# Hold noise margin of a subthreshold latch: comments on limits and scaling

**The result and its premises.** A cell in hold is treated as two identical cross-coupled inverters. The access transistors carry no current, drain-induced barrier lowering is absent, and every transistor obeys the subthreshold exponential law throughout the supply range. Write $v_T=kT/q_e$, with $q_e$ the elementary charge. For a balanced latch with slope factor $n$,

$$\mathrm{SNM}=\frac{V_{DD}}2-v_T\left[\frac n2\ln\left(1+\frac2n\right)+\ln\left(1+\frac n2\right)\right]$$

up to terms exponentially small in $V_{DD}/v_T$ at fixed $n$. The static noise margin (SNM) is the side of the largest square, with sides parallel to the axes, that fits into the smaller lobe of the butterfly plot. For a bulk cell at 0.30 V, 300 K and $n=$ 1.5, the formula gives 119 mV.

**On "depends on supply and temperature".** The inputs are $V_{DD}$, $v_T$, $n$ and the current prefactors $I_0$ of the n-type and $rI_0$ of the p-type transistor. Two independent dimensions, voltage and current, leave

$$\frac{\mathrm{SNM}}{v_T}=S(V,n,r),\qquad V=\frac{V_{DD}}{v_T}.$$

The common prefactor $I_0$ drops out, and with it any shift of threshold that multiplies all four currents by the same factor. Balance means $r=1$, which holds until the last section but one. At the setting, $v_T=$ 25.9 mV and $V=$ 11.6. The abbreviation $m=n/2$ is used below.

## Filling in the derivation

**On "the transfer curve follows".** Let $x$ and $y$ be the input and output voltages in units of $v_T$. Equal currents in the two transistors of an inverter require

$$e^{x/n}\left(1-e^{-y}\right)=e^{(V-x)/n}\left(1-e^{-(V-y)}\right).$$

This equation has an explicit solution for the input:

$$x=\frac V2+m\ln\frac{1-e^{-(V-y)}}{1-e^{-y}}.$$

The curve falls monotonically. Replacing $(x,y)$ by $(V-x,V-y)$ leaves it unchanged.

**On "by symmetry, look for slope $-1$".** The second curve of the butterfly plot is the mirror image of the first in the line $y=x$. Combined with the point symmetry above, this makes the two curves mirror images in the antidiagonal $x+y=V$. That reflection sends $(x,y)$ to $(V-y,V-x)$ and preserves $D=x-y$.

The diagonal of a square in the upper left lobe runs along a line of constant $D$. Its upper right corner $(x,y)$ lies on the first curve, so its lower left corner is $(V-y,V-x)$. The side is therefore

$$s=x+y-V .$$

This holds for each diagonal, not merely for the largest one. Maximising $s$ along the first curve gives $dy/dx=-1$. The two lobes are congruent, so one maximum suffices.

**On "inserting the curve".** Let $w=V-y$ be the sag of the output below the supply. Then

$$s(w)=\frac V2-w+m\ln\left(1-e^{-w}\right)-m\ln\left(1-e^{w-V}\right).$$

At large $V$ and fixed $w$ the last term vanishes. The stationary point of the rest satisfies

$$-1+\frac{m}{e^w-1}=0,\qquad w_0=\ln(1+m).$$

With $1-e^{-w_0}=m/(1+m)$ the maximum is

$$S_0=\frac V2-C(n),\qquad C(n)=(1+m)\ln(1+m)-m\ln m .$$

Collecting the terms in $m$ turns $C$ into the bracket of the opening formula. The second derivative of the retained part is $-m\,e^w/(e^w-1)^2<0$, so the stationary point is a maximum.

**On "the levels are rail to rail, so why is there a loss?"** The stored levels and the corner of the square are different points. A stored level obeys $s=0$ near $w=0$, where $V/2+m\ln w\approx0$. Its sag is thus $v_Te^{-V/n}$ to leading order, or 0.0113 mV at the setting.

The corner of the square has a sag of order $v_T$ at fixed $n$:

- The output lies $v_T\ln(1+m)=$ 14.5 mV below the supply.
- The input lies $v_Tm\ln(1+1/m)=$ 16.4 mV below midsupply.

These two distances add up to the whole loss $v_TC=$ 30.9 mV.

## Supply voltage

**On "up to exponentially small terms".** The full maximum is available in closed form. Put $u=V/2-w$, the excess of the output over midsupply, and $a=e^{-V/2}$. Then

$$s(u)=u+m\ln\frac{1-ae^{u}}{1-ae^{-u}},$$

$$s'(u)=1-n\,\frac{a\cosh u-a^2}{1+a^2-2a\cosh u}.$$

Setting $s'=0$ gives

$$\cosh u_*=\frac{1+(n+1)a^2}{(n+2)a},\qquad S=s(u_*).$$

For $0<u<V/2$ the fraction in $s'$ increases with $u$, so the maximum is unique. A solution with $u_*>0$ needs $\cosh u_*>1$, which is the condition

$$(1-a)\left[1-(n+1)a\right]>0,\qquad V>V_c=2\ln(1+n).$$

At or below $V_c$ the function $s$ starts at zero and decreases, so no lobe exists. The minimum supply for bistability is $2v_T\ln(1+n)=$ 47.4 mV at the setting's temperature and slope factor.

**Large supply.** Let $q=e^{-V}$ and $z=e^w$. The term omitted from $S_0$ expands as $m(qz+q^2z^2/2+\cdots)$. Evaluated at $z_0=1+m$, its first part gives the leading correction, because a shift of a maximum changes its height in second order.

The curvature at $w_0$ is $-(1+m)/m$. The shift of the maximum therefore adds $m^3(1+m)q^2/2$, and the direct second-order part is $m(1+m)^2q^2/2$. Together,

$$S=\frac V2-C+m(1+m)e^{-V}+\frac{m(1+m)(1+m+m^2)}2e^{-2V}+\cdots$$

The leading correction is $n(n+2)v_Te^{-V}/4$, or 3.10 × 10⁻⁴ mV at the setting. The omitted term is positive at $w_0$ for every $V>V_c$, hence $S>S_0$: the opening formula is a lower bound throughout the bistable range.

**Small supply.** Here "small" means just above $V_c$, since the margin does not exist below it. Let $\delta=V-V_c$. The expansion of $s$ about $u=0$ contains odd powers alone:

$$s(u)\approx\frac{n+1}{2n}\,\delta\,u-\frac{(n+1)(n+2)}{6n^2}\,u^3 .$$

The maximum lies at $u_*^2=n\delta/(n+2)$. Its height is two thirds of the linear term there, so

$$S\approx\frac{n+1}{3\sqrt{n(n+2)}}\,\delta^{3/2}.$$

The margin opens with zero slope as the supply passes its minimum.

**Crossover.** Take as the crossover the supply at which the slope of the $3/2$ law reaches $1/2$, the slope of the linear law. This gives

$$\delta_\times=\frac{n(n+2)}{(n+1)^2}=1-\frac1{(n+1)^2}.$$

The crossover thus lies less than one $v_T$ above the bistability limit for every $n$. At the setting's $n$ and temperature it is at 69.1 mV.

A second boundary follows from a tolerance. The leading exponential correction falls to 0.01 $v_T$ at $V=\ln[m(1+m)/\theta]$, where $\theta$ is that tolerance, here at 126 mV.

The table compares the closed maximum with its two limits at the same temperature and slope factor. All entries are in mV.

| $V_{DD}$ | $v_TS$, full maximum | $V_{DD}/2-v_TC$ | $3/2$ law |
|---:|---:|---:|---:|
| 50 | 0.298 | −5.90 | 0.304 |
| 70 | 6.57 | 4.10 | 7.70 |
| 100 | 19.8 | 19.1 | 27.3 |
| 150 | 44.2 | 44.1 | 74.4 |
| 300 | 119 | 119 | 287 |

A negative entry in the third column marks a supply where the linear law predicts no margin although the full maximum is positive.

The full maximum is compared with the linear law and the $3/2$ law as the supply varies, at $T=$ 300 K and $n=$ 1.5. It follows the $3/2$ law just above the bistability limit, then falls below it and approaches the linear law from above. The vertical line marks the crossover at 69.1 mV.

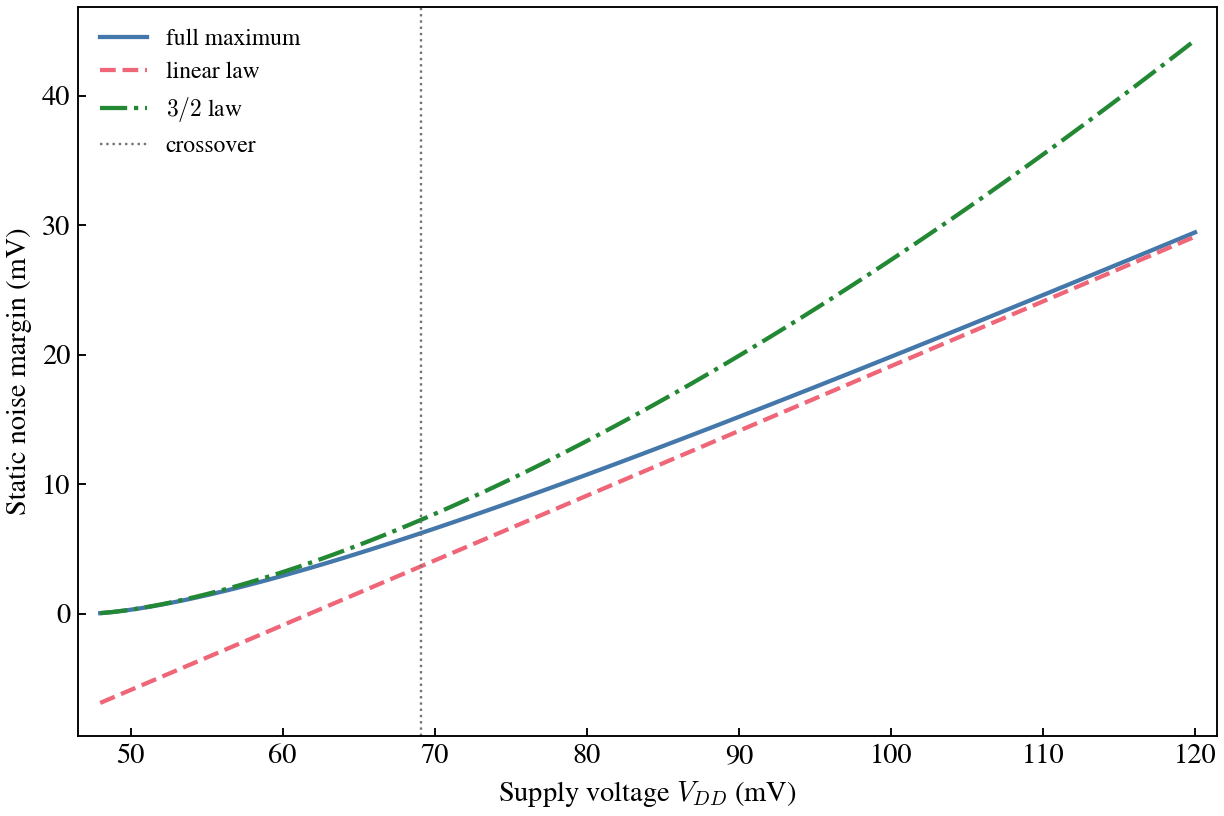

## Temperature

**On "the margin falls with temperature".** Hold $V_{DD}$ and $n$ fixed and keep the balance at each temperature. For $T\to0$,

$$\frac{\mathrm{SNM}}{V_{DD}}=\frac12-C\tau+m(1+m)\,\tau e^{-1/\tau}+\cdots,\qquad \tau=\frac{v_T}{V_{DD}}.$$

The expansion in powers of $\tau$ stops after the linear term, because $e^{-1/\tau}$ vanishes faster than each power. The low-temperature limit is half the supply, and the slope is $-Ck/q_e=$ −0.103 mV/K at the setting's $n$.

The high-temperature end is the bistability limit,

$$T_c=\frac{q_eV_{DD}}{2k\ln(1+n)}.$$

Just below it, $\delta\approx V_c(T_c-T)/T_c$, and the margin vanishes as $(T_c-T)^{3/2}$. In this model $T_c$ is 6.33 times the setting's temperature. The crossover between the two regimes, $V=V_c+\delta_\times$, lies at 4.34 times that temperature.

To keep the margin fixed in the linear regime, the supply has to rise by $2Ck/q_e=$ 0.206 mV/K.

## Slope factor

**On "a steeper device helps".** Differentiating $C$ gives

$$\frac{dC}{dn}=\frac12\ln\left(1+\frac2n\right),\qquad\frac{d^2C}{dn^2}=-\frac1{n(n+2)}.$$

The loss rises with $n$, at a decreasing rate. At the setting a small increase $\Delta n$ costs 11.0 mV times $\Delta n$.

**Small $n$.** Take $n=1+C_d/C_{ox}$, with depletion capacitance $C_d\ge0$ and oxide capacitance $C_{ox}$. The lower end is then $n=1$, not zero. With $\eta=n-1$,

$$C=\frac32\ln3-\ln2+\frac{\ln3}2\,\eta-\frac{\eta^2}6+\cdots$$

Even at $n=1$ a loss of 0.955 $v_T$ remains, which is 24.7 mV at the setting's temperature.

**Large $n$.** Expanding $(1+m)\ln(1+1/m)$ in $1/m$ gives

$$C=\ln\frac n2+1+\frac1n-\frac2{3n^2}+\cdots$$

The tangent at $n=1$ overestimates $C$, and the leading form $\ln(n/2)+1$ underestimates it. Their errors are equal in size at $n=$ 2.75, which serves as the crossover between the two descriptions.

**On "$V_{DD}$ much larger than $v_T$".** That condition suffices at fixed $n$. If $n$ grows as well, the leading correction $n(n+2)e^{-V}/4$ shows that $ne^{-V/2}$ has to be small.

The joint limit $n\to\infty$ at fixed $p=ne^{-V/2}<1$ follows from the closed maximum. There $\cosh u_*\to1/p$, and the logarithmic term tends to $-p\sinh u_*$. Hence

$$S\to\operatorname{arcosh}\frac1p-\sqrt{1-p^2}.$$

For $p\to0$ this becomes $V/2-\ln(n/2)-1$, the large-$n$ form above. For $p\to1$ it becomes $[2(1-p)]^{3/2}/3$, the large-$n$ form of the $3/2$ law. At finite $n$ bistability ends at $n_c=e^{V/2}-1$. For the setting's supply and temperature this model boundary is at $n_c=$ 330.

## Balance

**On "balanced".** Let the p-type prefactor be $r$ times the n-type one in both inverters, and let $V$ be large at fixed $r$ and $n$. The transfer curve then moves along its input axis by $\Delta=m\ln r$. Take $r\ge1$; exchanging the transistor types covers $r<1$.

Let $\sigma(D)$ be the balanced side $s$ as a function of $D=x-y$. The two curves of the butterfly plot move along different axes, and the side becomes

$$\frac{\sigma(D-\Delta)+\sigma(D+\Delta)}2 .$$

Since $D=s-V+2w$, the slope is

$$\frac{d\sigma}{dD}=\frac{1-\zeta}{1+\zeta},\qquad\zeta=\frac{e^w-1}m .$$

This slope decreases with $D$, so $\sigma$ is concave. The largest square has opposite slopes at its two corners, which means $\zeta_1\zeta_2=1$. With $\zeta_2=t\ge1$ the maximum is given parametrically by

$$2\Delta=(1-m)\ln\frac{1+mt}{1+m/t}+2m\ln t,$$

$$S=\frac V2-\frac{1+m}2\ln\left[(1+mt)\left(1+\frac mt\right)\right]+m\ln m .$$

**Small imbalance.** Put $t=e^\epsilon$. To leading order $\Delta=2m\epsilon/(1+m)$, and the loss is $m\epsilon^2/[2(1+m)]$. Eliminating $\epsilon$ gives

$$S\approx\frac V2-C-\frac{n(n+2)}{32}(\ln r)^2 .$$

There is no first-order term: the balanced point is a maximum of the margin with respect to $\ln r$. For an assumed ratio $r=$ 2, the quadratic term is 2.04 mV, and the parametric solution gives a loss of 2.01 mV.

**Large imbalance.** For large $t$ the logarithms combine to

$$S\approx\frac V2-\frac n2\ln r ,$$

provided the supply is large enough that $e^{-V}(1+mt)$ stays small. Equating this law with the balanced value $V/2-C$ places the crossover at $\ln r=2C/n$, which is $r=$ 4.92 at the setting's slope factor.

## The setting in one view

**On "insert the numbers".** At 0.30 V, 300 K and $n=$ 1.5, the balanced cell has these model values:

- The upper right corner of the square has its input at 134 mV and its output at 286 mV.
- Their sum minus the supply is the margin, 119 mV, or 0.397 of the supply.
- The supply is 6.33 times its minimum for bistability and 4.34 times the crossover supply. The setting therefore lies on the linear side of the crossover.
- A supply change $\Delta V_{DD}$ within the linear regime changes the margin by $\Delta V_{DD}/2$.